Speed of a pancake void growing from a crowded contact edge

A pancake void is a flat cavity that spreads along the interface between a solder bump and its under-bump metal (UBM). Suppose that atoms leave the interface at drift speed u over a strip of width b ahead of the void, and that all the vacancies left there, and no others, reach the tip of the void. If the void keeps a fixed thickness δ, its tip then moves at V = ub/δ. While ub stays constant, a contact of length L is crossed in the time Lδ/(ub).

Steps 1 and 2 obtain this result from conservation of volume. Steps 3 to 5 calculate u and b from the current distribution and from the diffusion of vacancies. Step 6 gives the crossing time when ub changes as the contact shrinks, and Step 7 gives the correction due to the motion of the tip itself.

GEOMETRY AND CONVENTIONS

The interface is the plane z = 0. The UBM lies at z < 0 and the solder at z > 0. The contact is a rectangle of length L along x and width W along y, and nothing depends on y.

The void covers 0 < x < a(t), so its tip is at x = a and its speed is V = da/dt. The intact contact has length c = L − a. The distance ahead of the tip is s = x − a, with 0 ≤ s ≤ c. A prime means a derivative with respect to s.

Electrons enter the UBM at the edge x = 0, run along it, and pass through the intact contact into the solder. Currents and current densities are counted positive in the direction of electron flow. The elementary charge e is positive, k is Boltzmann's constant and T is the absolute temperature.

PREMISES

P1. Void. The void has a fixed thickness δ and grows by advancing its tip. It carries no current. Its thickness enters the volume balance, while the electrical and diffusion problems treat it as a slit in the plane z = 0. The clock starts with a void nucleus at a = 0, so times on this page are growth times.

P2. Current. The total current I is constant. The UBM is a sheet of thickness h and resistivity ρ_m that ends at x = L. Its potential is uniform across its thickness, and its sheet resistance is R_s = ρ_m/h. From the sheet the current flows along z to an equipotential in the body of the bump, through a resistance r_c per unit contact area (an area times a resistance). The current density j(s) on this path is also the current density in the solder next to the interface.

P3. Drift. The solder is a one-component solid with atomic volume Ω, resistivity ρ and atomic diffusion coefficient D. Electromigration exerts on each atom a force Zeρj along the electron flow, where Z > 0 is the magnitude of the effective charge number. The response is linear in this force at every j. The temperature is uniform and constant, and no other force, such as a stress gradient, drives atoms along z. The UBM supplies no atoms to the solder.

P4. Vacancies. Each atom that drifts away from the interface leaves one vacancy in it. Vacancies in excess of equilibrium diffuse along the interface with coefficient D_v, and sinks spread over the interface remove them with a mean lifetime τ. The tip absorbs every vacancy that reaches it, and each one adds the volume Ω to the void. No vacancies cross the far edge x = L.

P5. Steady profile. At each tip position the vacancy distribution is the steady one for that position. Step 7 removes this premise for a long contact.

The thickness δ and the coefficients ρ_m, r_c, ρ, D, Z, D_v and τ are assumed parameters of the model.

STEP 1. THE DRIFT SPEED

By the Einstein relation, an atom with diffusion coefficient D has mobility D/(kT). Multiplying by the force of P3 gives the drift speed along +z:

u(s) = M j(s),   M = D Z e ρ/(kT).   (1)

The coefficient M is a volume of solder moved per unit charge passed.

The solder holds 1/Ω atoms per unit volume, so the flux of atoms away from the interface is u/Ω. By P3 no atoms arrive from the UBM to replace them. By P4 the interface therefore gains u(s)/Ω vacancies per unit area and unit time.

STEP 2. CONSERVATION OF VOLUME

Let N be the number of vacancies that the tip absorbs per unit time and per unit width along y. In a time dt the void gains the volume ΩNW dt. Its volume is Wδa, and δ is fixed, so the same gain equals Wδ da. Equating the two and cancelling W gives

V = ΩN/δ.   (2)

Take first a uniform strip. Atoms leave at one speed u over the width b ahead of the tip, all the vacancies formed there reach the tip, and none arrive from farther away. Then N = ub/Ω, the atomic volume cancels in (2), and

V = ub/δ.   (3)

The factor b/δ is a ratio of two areas. Solder is withdrawn through the area Wb of the strip, and the missing volume appears at the tip face, of area Wδ.

Now let the drift speed vary with s, and let p(s) be the fraction of the vacancies formed at s that reach the tip. Step 4 derives this function. Adding the contributions of all positions gives

ΩN = ∫₀^c p(s) u(s) ds.   (4)

Write u₀ = u(0) for the drift speed at the tip, and define the strip width as

b = (1/u₀) ∫₀^c p(s) u(s) ds.   (5)

Equations (2), (4) and (5) give V = u₀b/δ, which has the form of (3). Thus b is the width of the uniform strip that, drifting at the tip value u₀, would feed the void at the true rate of the model.

The tip needs the time da/V to advance by da. The time to cross the whole contact is therefore

t_c = δ ∫₀^L da/(u₀b).   (6)

If the product u₀b does not depend on a, the integral gives t_c = Lδ/(u₀b). To find how u₀b depends on a, we need j(s) and p(s).

STEP 3. CURRENT CROWDING AT THE TIP

Let K(s) be the current per unit width that flows along the UBM. No current leaves the sheet above the void, so the full current arrives at the tip. None is left at the far edge. The boundary conditions are

K(0) = I/W,   K(c) = 0.

Let φ(s) be the potential of the solder equipotential minus the potential of the sheet. Electrons move toward higher potential, so Ohm's law across the contact reads j = φ/r_c. For the same reason the potential of the sheet rises along x at the rate R_s K, which gives φ′ = −R_s K. Conservation of charge says that what enters the solder is lost from the sheet, so K′ = −j.

Differentiating the last relation and inserting the other two gives K″ = −φ′/r_c = (R_s/r_c) K, or

K″ = K/λ²,   λ = √(r_c/R_s) = √(r_c h/ρ_m).   (7)

We call λ the crowding length. The general solution of (7) is a combination of sinh[(c − s)/λ] and cosh[(c − s)/λ]. The condition at s = c removes the second function, and the condition at s = 0 fixes the amplitude of the first:

K(s) = (I/W) sinh[(c − s)/λ] / sinh(c/λ).

Then j = −K′ gives

j(s) = [I/(Wλ)] cosh[(c − s)/λ] / sinh(c/λ).   (8)

The current density is largest at s = 0, so the crowded edge travels with the tip. Its value there exceeds the mean over the intact contact, I/(Wc), by the factor (c/λ) coth(c/λ).

Define

q = MI/W.   (9)

With (1) and (8), the drift speed and its tip value are

u(s) = (q/λ) cosh[(c − s)/λ] / sinh(c/λ),
u₀ = (q/λ) coth(c/λ).   (10)

Because j = −K′, the integral of j over the intact contact is K(0) − K(c) = I/W. Hence

∫₀^c u(s) ds = q.   (11)

So q is the volume of solder that leaves the whole interface per unit time and unit width. It depends neither on λ nor on c. Crowding sets where the vacancies are formed, and the total current sets how many are formed.

STEP 4. WHICH VACANCIES REACH THE TIP

Let n(s) be the number of excess vacancies per unit area of interface. Their flux along +x is −D_v n′. By P4 and P5, diffusion, removal at sinks and the source of Step 1 balance at each point:

D_v n″ − n/τ + u(s)/Ω = 0.   (12)

The absorbing tip requires n(0) = 0, and the closed far edge requires n′(c) = 0. The flux into the tip runs along −x, so N = D_v n′(0). The coefficients of (12) define the capture length

ℓ = √(D_v τ).   (13)

We can find N without solving for n. Introduce a function p(s) that satisfies p″ = p/ℓ², with p(0) = 1 and p′(c) = 0. These conditions give

p(s) = cosh[(c − s)/ℓ] / cosh(c/ℓ).   (14)

Multiply (12) by p and integrate from 0 to c. Since p/τ = D_v p″, the result is

D_v ∫₀^c (p n″ − n p″) ds + (1/Ω) ∫₀^c p u ds = 0.

The first integrand is the derivative of p n′ − n p′. At s = c this combination vanishes, because n′ and p′ both vanish there. At s = 0 it equals n′(0), because p = 1 and n = 0. The first term is therefore −D_v n′(0) = −N, and

ΩN = ∫₀^c p(s) u(s) ds.

This is (4), and the argument holds for any source u(s). Applied to a source concentrated at one point, it shows that the function (14) is the fraction of the vacancies formed at that point which reach the tip. The fraction is 1 at the tip and falls with distance from it.

Define the collected fraction η = ΩN/q. By (11) it is the share of all vacancies formed that ends in the void. Equation (2) becomes

V = u₀b/δ = η q/δ.   (15)

To calculate η, insert (10) and (14) in (4) and change the variable to ξ = c − s:

η = [∫₀^c cosh(ξ/λ) cosh(ξ/ℓ) dξ] / [λ sinh(c/λ) cosh(c/ℓ)].

For ℓ ≠ λ an antiderivative of the integrand is

G(ξ) = [(1/λ) sinh(ξ/λ) cosh(ξ/ℓ) − (1/ℓ) cosh(ξ/λ) sinh(ξ/ℓ)] / (1/λ² − 1/ℓ²).

When G is differentiated, the two products of hyperbolic sines cancel, and the products of hyperbolic cosines carry the factor 1/λ² − 1/ℓ² that cancels the denominator. Since G(0) = 0, the integral is G(c). Dividing by λ sinh(c/λ) cosh(c/ℓ), and multiplying numerator and denominator by λ²ℓ², gives

η(c) = ℓ [ℓ − λ tanh(c/ℓ)/tanh(c/λ)] / (ℓ² − λ²).   (16)

For ℓ = λ the integrand is cosh²(ξ/λ), whose integral is c/2 + (λ/4) sinh(2c/λ). In that case

η(c) = 1/2 + (c/λ)/sinh(2c/λ).   (17)

By (15) the strip width is b = ηq/u₀, and by (10) this is ηλ tanh(c/λ). For ℓ ≠ λ,

b = λℓ [ℓ tanh(c/λ) − λ tanh(c/ℓ)] / (ℓ² − λ²).   (18)

Equations (10), (15) and (18) give the tip speed at every position of the tip.

STEP 5. THE LONG CONTACT

Let c grow large compared with both λ and ℓ, and mark values in this limit with the subscript ∞. The hyperbolic tangents tend to 1. The drift profile (10) becomes (q/λ) exp(−s/λ), and the capture fraction (14) becomes exp(−s/ℓ). Using ℓ² − λ² = (ℓ − λ)(ℓ + λ) in (16) and (18) gives

u∞ = q/λ,   b∞ = λℓ/(λ + ℓ),   η∞ = ℓ/(λ + ℓ).   (19)

The width obeys 1/b∞ = 1/λ + 1/ℓ, so it is smaller than either length. A position contributes to the void when it lies both within the crowded zone and within diffusion range of the tip.

None of the quantities in (19) depends on the tip position. The void therefore advances at the constant speed

V∞ = u∞b∞/δ = [MI/(Wδ)] ℓ/(λ + ℓ).   (20)

At this speed the length L is covered in the time

t∞ = Lδ/(u∞b∞) = [LWδ/(MI)] (1 + λ/ℓ).   (21)

The first factor in (21) is the final void volume divided by the volume of solder moved per unit time. The second factor is 1/η∞, and it accounts for the vacancies lost to sinks.

The UBM thickness enters (20) through λ, which by (7) is proportional to √h. With the other parameters fixed, the logarithmic derivative is

d(ln V∞)/d(ln h) = −λ/[2(λ + ℓ)].   (22)

When λ/ℓ is large, b∞ tends to ℓ and the exponent (22) tends to −1/2. The tip speed then follows the peak current density, and a thicker UBM slows the void by spreading the current.

When λ/ℓ is small, b∞ tends to λ and the exponent tends to zero. Sharper crowding then raises u∞ and narrows the strip by the same factor, and the speed tends to q/δ.

STEP 6. A FINITE CONTACT AND ITS CROSSING TIME

As the tip nears the far edge, the fixed current is forced through a shrinking contact. For c → 0 the ratio tanh(c/ℓ)/tanh(c/λ) tends to λ/ℓ, so (16) gives η → 1, as does (17). In this limit u₀ grows as q/c while b shrinks as c. Their product stays finite, and V tends to q/δ.

The speed lies between this end value and V∞ at every position. For the upper bound, p < 1 at all s > 0, so (4) and (11) give η < 1. For the lower bound, subtract η∞ from (16):

η − η∞ = λℓ [1 − tanh(c/ℓ)/tanh(c/λ)] / (ℓ² − λ²).   (23)

The hyperbolic tangent is an increasing function. If ℓ > λ, the bracket and the denominator are both positive. If ℓ < λ, both are negative. If ℓ = λ, equation (17) exceeds η∞ = 1/2 directly. Thus η∞ < η < 1 for every finite c > 0, and (6) and (15) give

V∞ < V < q/δ,   Lδ/q < t_c < t∞.   (24)

The constant-speed time t∞ is therefore an upper bound on the crossing time of the model.

To find the difference, write 1/V = (1/V∞)(η∞/η) and define the length

Δ(c) = ∫₀^c [1 − η∞/η(ξ)] dξ,   (25)

where η(ξ) is the collected fraction for an intact length ξ. While the tip moves from 0 to a, the intact length falls from L to L − a. The elapsed time is the integral of 1/V over that range of lengths:

t(a) = [a − Δ(L) + Δ(L − a)]/V∞.   (26)

Setting a = L and using Δ(0) = 0 gives

t_c = [L − Δ(L)]/V∞ = t∞ [1 − Δ(L)/L].   (27)

The integrand of (25) is positive and smaller than (η − η∞)/η∞. By (23), or by (17) for equal lengths, it decays exponentially at large ξ. Hence Δ(L) approaches a finite limit as L grows, and t_c/t∞ tends to 1. This establishes the crossing time Lδ/(u∞b∞) as the limit for a long contact.

For λ = 2ℓ the integral (25) is elementary. Put θ = tanh(c/λ). The double-argument formula gives tanh(c/ℓ) = 2θ/(1 + θ²), and (16) and (19) reduce to

η = (3 − θ²)/[3(1 + θ²)],   η∞ = 1/3.

The integrand of (25) is then 2(1 − θ²)/(3 − θ²). Since dθ = (1 − θ²) dc/λ, the integral becomes that of 2λ/(3 − θ²) with respect to θ, starting from θ = 0. The result is

Δ(c) = (2λ/√3) artanh[tanh(c/λ)/√3]   for λ = 2ℓ.   (28)

STEP 7. THE EFFECT OF THE TIP'S MOTION

Premise P5 set the time derivative of n to zero. For a long contact we can keep it. A profile that travels with the tip at constant speed V depends on s = x − Vt alone, so its time derivative at fixed x is −Vn′. Equation (12) is replaced by

D_v n″ + Vn′ − n/τ + (u∞/Ω) exp(−s/λ) = 0,   (29)

with n = 0 at the tip and n → 0 far ahead. The moving tip absorbs the flux D_v n′(0) + Vn(0), which still equals D_v n′(0).

Multiply (29) by exp(−κs), with κ > 0, and integrate by parts from 0 to infinity as in Step 4. The boundary terms give −N. The remaining terms in n carry the common factor D_v κ² + Vκ − 1/τ, and we choose κ to make it vanish. The positive root is

κ = [√(1 + P²) − P]/ℓ,   P = Vℓ/(2D_v).   (30)

What is left is ΩN = u∞/(1/λ + κ). Equation (2) then gives

V = (u∞/δ)/(1/λ + κ).   (31)

This is again of the form (3), with 1/b = 1/λ + κ. To first order in P we have κ = (1 − P)/ℓ, and dividing (31) by (20) gives

V/V∞ = 1 + Pλ/(λ + ℓ) + terms of order P².   (32)

To this order P can be evaluated with V∞. The correction is positive because the tip moves toward the vacancies that it collects. For a long contact, P5 thus corresponds to the condition P ≪ 1.

RESULT AND RANGE

Under P1 to P5 the tip speed is V = u₀b/δ, with u₀ from (10) and b from (5), evaluated in (18). The crossing time is (27). When the intact length is large compared with both λ and ℓ, the speed takes the constant value (20). When L is large compared with both, the crossing time tends to (21). Both forms of the crossing time are proportional to δ and inversely proportional to MI/W.

NUMERICAL ILLUSTRATION: A SnAg BUMP UNDER A Cu UBM

Take a model of a SnAg bump under a Cu UBM of thickness h = 5 µm. The contact has L = 100 µm and W = 100 µm, and it carries I = 2 A at T = 420 K. The SnAg is represented by the one-component solid of P3. The following values are assumed, so the results belong to the model and are not properties of real Cu or SnAg.

UBM resistivity: ρ_m = 2 × 10⁻⁸ Ω m
Contact resistance per unit area: r_c = 1.6 × 10⁻¹² Ω m²
Solder resistivity: ρ = 1.5 × 10⁻⁷ Ω m
Atomic diffusion coefficient: D = 10⁻¹⁶ m²/s
Effective charge number: Z = 20
Vacancy diffusion coefficient along the interface: D_v = 10⁻¹⁰ m²/s
Vacancy lifetime: τ = 1 s
Void thickness: δ = 2 µm

The sheet resistance is R_s = 0.00400 Ω. Equations (7) and (13) give λ = 20 µm and ℓ = 10 µm. The assumed values are chosen to make λ = 2ℓ, so (28) applies.

At the start the mean current density is 20000 A/cm². By (8) the value at the entry edge is 1.00 × 10⁵ A/cm², higher by a factor of 5.00.

Equations (1) and (9) give M = 8.29 × 10⁻²¹ m³/C and q = 1.66 × 10⁻¹⁶ m²/s. From (19), the drift speed at the tip of a long contact is u∞ = 29.8 nm per hour, the strip width is b∞ = 6.67 µm, and one third of the vacancies reach the void. The ratio b∞/δ is 3.33, so (20) and (21) give

V∞ = 99.5 nm per hour,   t∞ = 1005 hours.

With this speed P = 1.4 × 10⁻⁶. By (32) the motion of the tip changes the long-contact speed by the fraction 9.2 × 10⁻⁷, so the condition P ≪ 1 is met.

The table follows the tip across the finite contact, using (10), (18), (15) and (26).

a (µm) | u₀ (nm/hour) | b (µm) | V (nm/hour) | t (hours)
0 | 29.8 | 6.67 | 99.5 | 0
50 | 30.2 | 6.75 | 102 | 500
70 | 33.0 | 7.23 | 119 | 686
90 | 64.6 | 7.07 | 228 | 815

Halfway across, the speed exceeds V∞ by 2.7 percent. Between the last two rows u₀ rises by a larger factor than b falls, and the speed climbs toward its end value q/δ = 298 nm per hour.

The speed stays close to V∞ over the first half of the contact, and most of its rise to q/δ comes after the intact length c has fallen below λ. The figure shows V = u₀b/δ from (10) and (18) against the tip position a, between the two bounds of (24), for L = 100 µm, λ = 20 µm and ℓ = 10 µm at the fixed current I = 2 A.

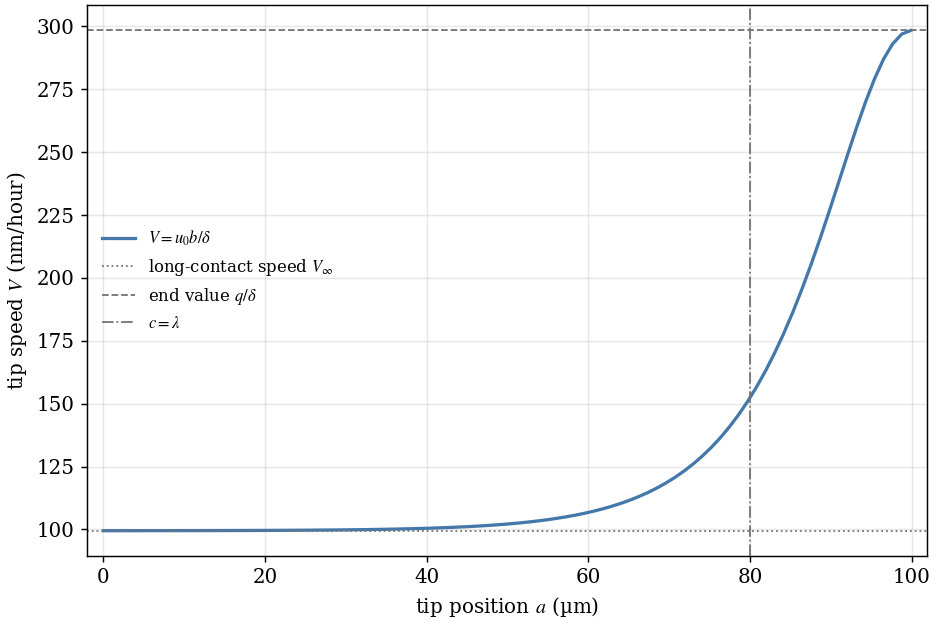

Equation (28) gives Δ(L) = 15.2 µm, so the final acceleration shortens the crossing by 15.2 percent of t∞. By (27) the void crosses the contact in

t_c = 852 hours,

which lies between the bounds of (24), Lδ/q = 335 hours and t∞ = 1005 hours.